# Nuclear charge from the red curve

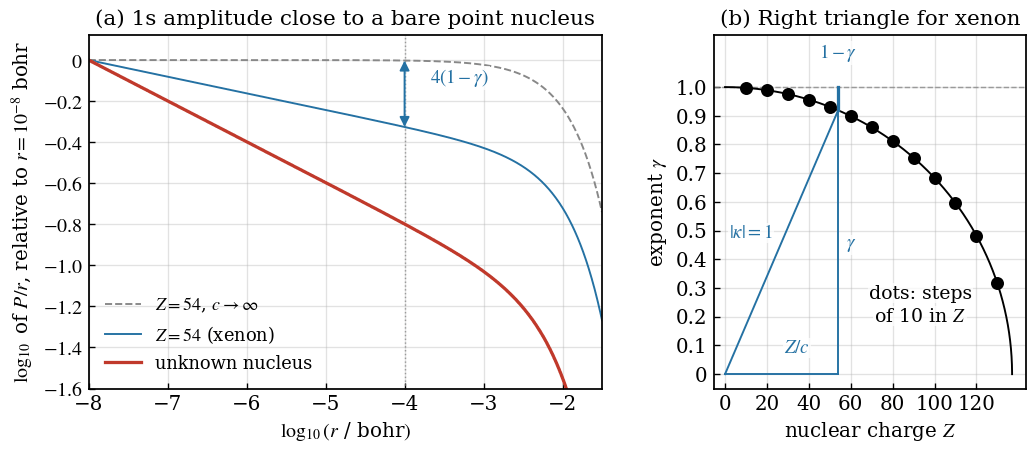

Hi Nilufar,

Use **Z = 82** (lead) for the unknown nucleus. I'd allow one unit either way.

The curves are Dirac 1s solutions for one electron and a bare point nucleus. With $P/r$ the radial amplitude of the large component,

$$P/r\propto r^{\gamma-1}e^{-Zr},\qquad \gamma=\sqrt{1-(Z/c)^2},$$

where $c\approx137$ in atomic units. On the straight stretch in (a) the exponential is still almost 1, so the slope gives $\gamma-1$ directly.

To check me, read how far the red curve has fallen at the dotted line. That is four decades from the start, so a quarter of the drop is $1-\gamma$. Now redraw the triangle in (b) with your $\gamma$ as the upright side and hypotenuse 1. You should get a 3-4-5 triangle, with base $Z/c=0.6$, hence $Z\approx0.6\times137\approx82$. Misreading the drop by 0.02 shifts $Z$ by about one.

Please don't use this slope for real lead: its nucleus has a radius of about 7 fm, or $1.3\times10^{-4}$ bohr, so the dotted line already lies inside it. The power law there belongs to the point charge.

Best,
Tomasi